# Why does my finite-element die cool down when I heat it?

I am modelling a silicon die of thickness $L$ = 500 µm. A uniform flux $q$ = 1000 W/cm² is switched on at the active face at $t=0$, and the back face is held at the initial temperature. I use the compiled conductivity $k$ = 130 W/(m K) (Ioffe Institute) and an assumed volumetric heat capacity $c$ = 1.6 J/(cm³ K).

With linear elements of length $h$ = 10 µm, a consistent mass matrix and backward Euler at $\Delta t$ = 50 ns, the first interior node drops below its initial temperature. How does this scale, and would a smaller step cure it?

## Answer

Your step is too short for your mesh. With diffusivity $D=k/c$, the consistent-mass scheme is monotone if and only if

$$\Delta t\ge\frac{h^2}{6D}.$$

Here *monotone* means that nonnegative temperature rises and a nonnegative flux give nonnegative rises at the next step. Mass lumping removes the lower limit.

### Dimensional analysis

Take one-dimensional Fourier conduction with constant $k$ and $c$, on a uniform mesh of $N=L/h\ge2$ elements with nodes $x_j=jh$. The temperature rise obeys $c\,\partial_t\theta=k\,\partial_x^2\theta$, with $-k\,\partial_x\theta=q>0$ at $x=0$, and $\theta=0$ at $x=L$ and at $t=0$.

By linearity, $\theta$ is proportional to $\theta_*=qh/k$. The remaining dimensionless groups are

$$r=\frac{D\Delta t}{h^2},\qquad n=\frac{t}{\Delta t},\qquad N=\frac Lh .$$

The flux therefore sets the size of an undershoot and has no influence on whether it occurs.

### The threshold

Integrating products of the linear shape functions, and of their gradients, gives the element matrices

$$M_e=ch\begin{pmatrix}\frac12-m&m\\ m&\frac12-m\end{pmatrix},\qquad K_e=\frac kh\begin{pmatrix}1&-1\\-1&1\end{pmatrix},$$

with $m=1/6$. Lumping moves each row sum onto the diagonal, which sets $m=0$. After assembly, backward Euler reads

$$(M+\Delta t\,K)\,\theta^{(n)}=M\theta^{(n-1)}+q\,\Delta t\,e_0,$$

where $e_0$ is the unit vector of the heated node. The matrix $A=(M+\Delta tK)/(ch)$ has off-diagonal entries $m-r$ and diagonal entries $1-2m+2r$, halved at node 0.

**Sufficiency.** For $r\ge m$, $A$ is strictly diagonally dominant, with a positive diagonal and nonpositive off-diagonal entries. It is thus an M-matrix and has a nonnegative inverse. Since $M$ has no negative entries, the step is monotone. With lumping this holds for every $\Delta t>0$.

**Necessity.** In the first step, the trial solution $\theta_j\propto\lambda^j$ turns the interior rows into $(r-m)(1+\lambda^2)=(1-2m+2r)\lambda$. The roots are $\lambda$ and $1/\lambda$, with

$$\lambda=\frac{2s-1}{2s+1},\qquad s=\sqrt{r+b},\qquad b=\frac14-m .$$

Thus $b=1/12$ for consistent mass and $b=1/4$ for lumped mass. The back face fixes the combination of the roots, and row 0 fixes the amplitude:

$$\theta_j^{(1)}=\theta_*\,\frac rs\,\frac{\lambda^j-\lambda^{2N-j}}{1+\lambda^{2N}} .$$

We have $|\lambda|<1$, and $\lambda$ has the sign of $s^2-\tfrac14=r-m$. For $r<m$ the profile alternates in sign and node 1 is negative. The condition $r\ge1/6$ is therefore necessary with consistent mass.

Finite thickness multiplies the surface value by $1-2\lambda^{2N}+\dots$. The next two sections take the half-space limit $N\to\infty$, where $\theta_j^{(1)}=\theta_*(r/s)\lambda^j$.

### Small and large steps

**Small $r$, consistent mass.** Expanding $s$ about $1/\sqrt{12}$ gives

$$\lambda=-(2-\sqrt3)\left[1-6\sqrt3\,r+\dots\right],$$

$$\frac{\theta_1^{(1)}}{\theta_*}=-2\sqrt3\,(2-\sqrt3)\,r\left[1-6(1+\sqrt3)\,r+\dots\right].$$

The first undershoot vanishes linearly with the step, but its size relative to the surface rise tends to 0.268.

**Near $r=m$.** With $\delta=r-m$ we have $2s=\sqrt{1+4\delta}$, so $\lambda=\delta-2\delta^2+\dots$. This describes both the sign change at $r=1/6$ and the positive small-step regime of the lumped scheme.

**The worst step.** With consistent mass, the undershoot vanishes at $r=0$ and at $r=1/6$. Setting the derivative of $r\lambda/s$ to zero gives

$$48s^4+48s^3-8s^2-4s-1=0,$$

which has one positive root by Descartes' rule of signs. It corresponds to $r$ = 0.0625, where the undershoot is 0.0219 $\theta_*$.

**Large $r$.** Write $\lambda=e^{-h/\ell}$. Then $h/\ell=2\,\mathrm{artanh}(1/2s)=1/s+1/(12s^3)+\dots$, so

$$\ell=\sqrt{D\Delta t}\left[1-\frac{m-1/12}{2r}+\dots\right].$$

The relative correction to the penetration depth is $-1/(24r)$ for consistent mass and $+1/(24r)$ for lumped mass.

**Surface temperature.** The continuum half-space under constant flux has the surface rise $\theta_c=(2q/k)\sqrt{Dt/\pi}$. After one step,

$$\frac{\theta_0^{(1)}}{\theta_c}=\frac{\sqrt\pi}{2}\sqrt{\frac r{r+b}}\simeq\begin{cases}\dfrac12\sqrt{\dfrac{\pi r}{b}}\left(1-\dfrac r{2b}\right),& r\ll b,\\[2ex] \dfrac{\sqrt\pi}2\left(1-\dfrac b{2r}\right),& r\gg b.\end{cases}$$

The leading terms cross at $r=b$. The ratio stays below 0.886 for every $r$, so even a monotone first step underestimates the surface rise.

### Many steps

Reflect the mesh about $x=0$, which doubles the load on node 0. The mode $\cos j\varphi$ has the decay rate $\mu D/h^2$, where

$$\mu(\varphi)=\frac{2(1-\cos\varphi)}{1-2m(1-\cos\varphi)} .$$

Each step divides its amplitude by $1+r\mu$. Summing the geometric series of the load contributions gives

$$\theta_j^{(n)}=\frac{\theta_*}{\pi}\int_0^\pi\frac{1-(1+r\mu)^{-n}}{1-\cos\varphi}\,\cos j\varphi\;d\varphi .$$

**Vanishing step at fixed time.** With $\tau=nr=Dt/h^2$ fixed, $(1+r\mu)^{-n}\to e^{-\mu\tau}$. For consistent mass, numerical evaluation shows node 1 reaching an undershoot of 0.0374 $\theta_*$ at $\tau$ = 0.0964. This is deeper than the worst first step, so sending $\Delta t$ to zero does not cure the problem.

For which steps does node 1 cool down? The plot shows its half-space rise after the first step against $r$: with lumped mass it is positive for every step, while with consistent mass it is negative for all $r<1/6$, including your $r$ = 0.0406. That first undershoot fades as $r\to0$, but many such short steps together take the node down to the lower horizontal line, 0.0374 $\theta_*$ below its initial temperature.

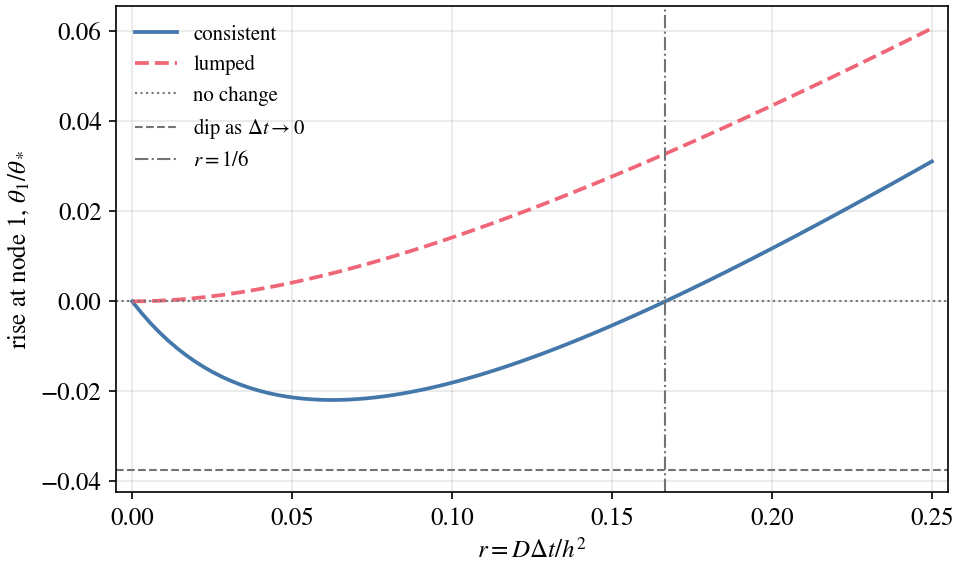

**Large $n$ at fixed $r$.** Multiply the update by $z^n$ and sum over $n$. The result is the first-step problem with $r$ replaced by $r/(1-z)$ and an extra load factor $z/(1-z)$:

$$\sum_{n\ge1}\theta_0^{(n)}z^n=\theta_*\sqrt r\;\frac{z}{(1-z)^{3/2}}\left[1+\frac br(1-z)\right]^{-1/2}.$$

The singularity nearest the origin is $z=1$, so by Darboux's theorem we may expand the bracket there. The coefficients of $z(1-z)^{-3/2}$ behave as $2\sqrt{n/\pi}\,[1-1/(8n)]$, and those of $z(1-z)^{-1/2}$ as $1/\sqrt{\pi n}$. Hence

$$\frac{\theta_0^{(n)}}{\theta_c}=1-\frac{\Delta t}{8t}-\frac{b\,h^2}{4Dt}+O(n^{-2}).$$

The time-step error and the mesh error are equal at $r=2b$. For consistent mass this is $r=1/6$, the monotonicity threshold itself, so shortening the step below the threshold can at most halve the leading surface error. Lumping triples the mesh term and moves this crossover to $r=1/2$.

### Finite thickness at late times

For finite $N$, both schemes have the steady state $\theta_j=\theta_*(N-j)$, with surface rise $qL/k$. The back face selects the modes $\varphi=\varphi_1,3\varphi_1,\dots$, with $\varphi_1=\pi/(2N)$. The slowest has

$$\mu(\varphi_1)=\varphi_1^2\left[1+\left(m-\tfrac1{12}\right)\varphi_1^2+\dots\right],$$

so its decay rate approaches $\pi^2D/(4L^2)$ with a relative error of order $N^{-2}$.

The half-space rise $\theta_c$ meets the steady value at $t_L=\pi L^2/(4D)$. This crossover lies $3\pi N^2/2$ threshold steps after switch-on.

### Numbers for your die

These results rest on the assumed heat capacity and belong to the model. Your inputs give $D$ = 0.812 cm²/s, $\theta_*$ = 0.769 K, $t_L$ = 2.42 ms and $r$ = 0.0406, which is below $1/6$. After one step the continuum surface rise is 175 mK, and the half-space formulas give:

| Mass matrix | Surface rise (mK) | Rise at node 1 (mK) |
|---|---|---|
| Consistent | 88.8 | −15.4 |
| Lumped | 58.0 | 2.18 |

The minimum step scales as $h^2$, and the undershoot as $h$:

| $h$ (µm) | $h^2/(6D)$ (ns) | Undershoot as $\Delta t\to0$ (mK) |
|---|---|---|
| 2 | 8.21 | 5.76 |
| 10 | 205 | 28.8 |
| 50 | 5130 | 144 |

Each of three changes restores monotonicity:

1. **Lengthen the step** to at least $h^2/(6D)$, about 205 ns. After 25 threshold steps the surface rise is low by 1.0 %.
2. **Refine the mesh** to $h\le\sqrt{6D\Delta t}$, about 4.94 µm. This keeps your time resolution and reduces the mesh error.
3. **Lump the mass.** Any step is then monotone, but the surface error is larger: after the same 25 steps of length $h^2/(6D)$, the rise is low by 2.1 %.